Connected-determinant recursion for the Hubbard model at zero temperature

RESULT

At fixed interaction vertices S, the sum C(S) of all diagrams connected to the external legs obeys

C(S) = D(S) − Σ_{S'⊊S} C(S') D₀(S∖S'), with C(∅) = G₀(x,y).

The sum runs over all proper subsets, including the empty set. D and D₀ are products of Wick determinants with and without external legs, defined in step 2. The cost grows as 3ⁿ, whereas the number of connected diagrams grows at least as (n!)².

PREMISES AND CONVENTIONS

• ħ = 1. The Hamiltonian on a finite lattice is H = H₀ + U Σ_i n_i↑ n_i↓, with H₀ = Σ_{ijσ} h_ij c†_iσ c_jσ. The chemical potential μ is contained in h.
• h is Hermitian and has no zero eigenvalue. The ground state Φ of H₀ is then unique: it fills every negative level, for both spins.
• Imaginary-time operators are O(τ) = e^{H₀τ} O e^{−H₀τ}, and T denotes time ordering. The free propagator is G₀(1,2) = −⟨Φ|T c(1)c†(2)|Φ⟩, where 1 stands for a site and a time.
• With P the projector on the negative levels of h, G₀(τ) = −(1−P)e^{−hτ} for τ > 0 and G₀(τ) = P e^{−hτ} for τ ≤ 0. The value at τ = 0 encodes the order c†c inside a density, so G₀(i,i) = ⟨n_i⟩.
• The legs are x (annihilation) and y (creation), both with spin ↑ and at different times.

STEP 1. THE ZERO-TEMPERATURE SERIES

Let the interaction act during the window −Θ/2 < τ < Θ/2, which contains both leg times. Write V = U Σ_i n_i↑ n_i↓ and define

N = −⟨Φ|T c(x)c†(y) exp(−∫V(τ)dτ)|Φ⟩,
Z = ⟨Φ|T exp(−∫V(τ)dτ)|Φ⟩,
G_Θ = N/Z.

Over an interval from a to b, the ordered exponential equals e^{H₀b} e^{−H(b−a)} e^{−H₀a}. For the whole window both outer factors are e^{H₀Θ/2}; acting on Φ they give numbers that cancel in N/Z. What remains is Φ propagated by e^{−HΘ/2} from both sides.

H₀ has a gap above Φ, and the interaction is bounded on a finite lattice. In a small enough disc of complex U, the lowest eigenvalue therefore stays isolated in real part and its eigenvector keeps a nonzero overlap with Φ. As Θ → ∞ the propagation projects onto this eigenvector, uniformly in the disc. Hence G_Θ tends to the zero-temperature Green's function G, and by Cauchy's integral formula each coefficient of Uⁿ converges too. It suffices to find the coefficients at finite Θ.

STEP 2. WICK DETERMINANTS

Expand the exponentials. A vertex j is a site and a time, and ∫dⁿX denotes the sum over n sites and the integral over n times. Φ is a Slater determinant, so Wick's theorem gives

⟨T c(1)c†(1') … c(m)c†(m')⟩ = det[−G₀(i,j')] = (−1)^m det[G₀(i,j')].

Under time ordering each density is n(j) = −c(j)c†(j⁺), where j⁺ is an infinitesimally later time. For n densities the two factors (−1)ⁿ cancel. With the legs, the prefactor −1 in N cancels the additional sign of the larger determinant. Define for a vertex set S:

A_σ(S) = matrix G₀σ(i,j) with i, j in S,
B(S) = A_↑(S) enlarged by a row x and a column y, with corner G₀(x,y),
D(S) = det B(S) · det A_↓(S),
D₀(S) = det A_↑(S) · det A_↓(S), with D₀(∅) = 1.

Then, with S_n = {1,…,n},

N = Σ_n (−U)ⁿ/n! ∫dⁿX D(S_n),
Z = Σ_n (−U)ⁿ/n! ∫dⁿX D₀(S_n).

STEP 3. SPLITTING OFF THE CONNECTED PART

Give the additional row and column of B the common label 0. Expanding both determinants writes D(S) as a sum over pairs (π,ρ), where π permutes S ∪ {0} and ρ permutes S. Each pair is one diagram: draw a line from i to π(i) for spin ↑ and from i to ρ(i) for spin ↓. Its value is the product of the matrix elements times sign(π) sign(ρ).

Let S' ∪ {0} be the connected component that contains 0. No line leaves it, so π maps S' ∪ {0} to itself and ρ maps S' to itself. Both permutations split into a part on the component and a part on S∖S'. Matrix elements and signs factorise accordingly.

Conversely, take any S' ⊆ S, any diagram on S' ∪ {0} that is connected, and any pair of permutations of S∖S'. Together they form exactly one diagram whose component of 0 is S' ∪ {0}. Let C(S') be the sum of the connected diagrams on S' ∪ {0}. The free sum over the remaining permutations is D₀(S∖S'), hence

D(S) = Σ_{S'⊆S} C(S') D₀(S∖S').

The term S' = S equals C(S), because D₀(∅) = 1. Moving the other terms to the left gives the recursion. For S = ∅ it reads C(∅) = D(∅) = G₀(x,y).

STEP 4. WHY C GIVES THE GREEN'S FUNCTION

Insert the last identity into N. Vertices are integration variables, so all subsets S' with k elements contribute equally. Their number is n!/(k!(n−k)!), which turns 1/n! into 1/(k!(n−k)!). The double series factorises:

N = [Σ_k (−U)^k/k! ∫d^kX C(S_k)] · Z.

Since Z = 1 at U = 0, division by Z is allowed as a power series. The bracket is G_Θ, and with step 1

G = Σ_n Uⁿ g_n, g_n = lim_{Θ→∞} (−1)ⁿ/n! ∫dⁿX C(S_n).

STEP 5. THE LOWEST ORDERS

For one vertex, the recursion leaves the tadpole:

C({1}) = −G₀↑(x,1) G₀↑(1,y) G₀↓(1,1).

For two vertices, abbreviate u_ij = G₀↑(i,j) and d_ij = G₀↓(i,j). The recursion gives

C({1,2}) = (u_x1 u_12 u_2y + u_x2 u_21 u_1y)(d_11 d_22 − d_12 d_21) + (u_x1 u_1y u_22 + u_x2 u_2y u_11) d_12 d_21.

These are six products, and in each of them both vertices are connected to the legs.

STEP 6. COST

Process the subsets of S_n in order of increasing size. A subset of size k has 2^k − 1 proper subsets, so the number of products C·D₀ is

Σ_k n!/(k!(n−k)!) · (2^k − 1) = 3ⁿ − 2ⁿ.

There are 2ⁿ subsets with at most three determinants each. Gaussian elimination takes of order n³ operations per determinant, together of order 2ⁿn³. Since n³(2/3)ⁿ → 0, the total is of order 3ⁿ.

For comparison, let π be a single cycle through all n + 1 labels. There are n! such cycles, each is connected, and each combines with any of the n! permutations ρ. At least (n!)² connected diagrams therefore exist at fixed vertices. For n = 10, this bound is 1.32 × 10¹³, against 58025 products in the recursion.

The plot below shows the lower bound (n!)² on the number of connected diagrams and the number 3ⁿ − 2ⁿ of products in the recursion against n; the curves interpolate between the integers, where alone they count terms. From n = 3 on the bound lies above the number of products, and on the logarithmic scale the gap widens with every further vertex.

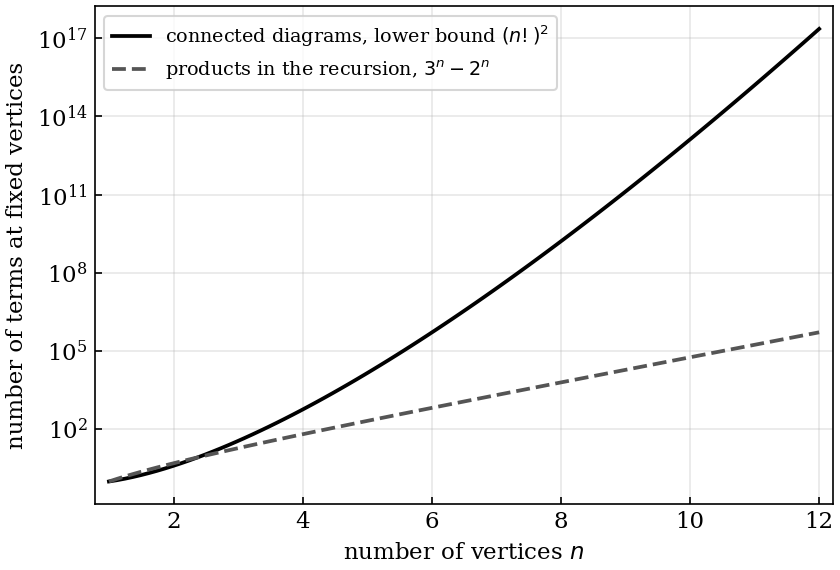

NUMERICAL ILLUSTRATION: A 4 × 4 CLUSTER OF A CUPRATE PLANE

Model the plane by one orbital per copper site on a 4 × 4 square lattice with periodic boundaries and nearest-neighbour hopping −t, where t > 0. The wave vectors are k = (π/2)(p,q) with p, q = 0,…,3, and the levels of h are

ξ_k = −2t(cos k_x + cos k_y) − μ.

The assumed chemical potential is μ = −1 t. It lies between the levels −2t and 0 of the hopping term, so five levels per spin are filled and ⟨n_iσ⟩ = 5/16. For a displacement r = (X,Y) in lattice constants,

G₀(r,τ) = −(1/16) Σ_{ξ_k>0} cos(k_x X) cos(k_y Y) e^{−ξ_k τ} for τ > 0,
G₀(r,τ) = +(1/16) Σ_{ξ_k<0} cos(k_x X) cos(k_y Y) e^{−ξ_k τ} for τ ≤ 0.

Choose these points, with times in units of 1/t:

y: site (0,0), time 0
1: site (0,0), time 0.2
2: site (1,0), time 0.5
3: site (1,1), time 0.8
x: site (0,0), time 1.0

The propagators of both spins coincide. The determinants and the recursion give:

S = ∅: D = −0.151; D₀ = 1; C = −0.151
S = {1}: D = −0.0428; D₀ = 0.0977; C = −0.0281
S = {2}: D = −0.0151; D₀ = 0.0977; C = −3.41 × 10⁻⁴
S = {3}: D = −0.0161; D₀ = 0.0977; C = −0.00136
S = {1,2}: D = −0.00394; D₀ = 0.00810; C = 5.98 × 10⁻⁵
S = {1,3}: D = −0.00452; D₀ = 0.00941; C = −2.26 × 10⁻⁴
S = {2,3}: D = −0.00134; D₀ = 0.00810; C = 4.76 × 10⁻⁵
S = {1,2,3}: D = −3.55 × 10⁻⁴; D₀ = 7.01 × 10⁻⁴; C = 4.38 × 10⁻⁶

The last row follows from

C({1,2,3}) = D({1,2,3}) − C(∅)D₀({1,2,3}) − C({1})D₀({2,3}) − C({2})D₀({1,3}) − C({3})D₀({1,2}) − C({1,2})D₀({3}) − C({1,3})D₀({2}) − C({2,3})D₀({1}).

To count the diagrams in this value, replace every signed product by 1. Then D becomes (k+1)!k! and D₀ becomes (k!)² for k vertices, and the same recursion yields 1, 1, 6 and 78 connected diagrams for k = 0, 1, 2 and 3. The third-order integrand at these points, C({1,2,3}) = 4.38 × 10⁻⁶, is thus the sum of 78 connected diagrams, obtained with 19 products C·D₀.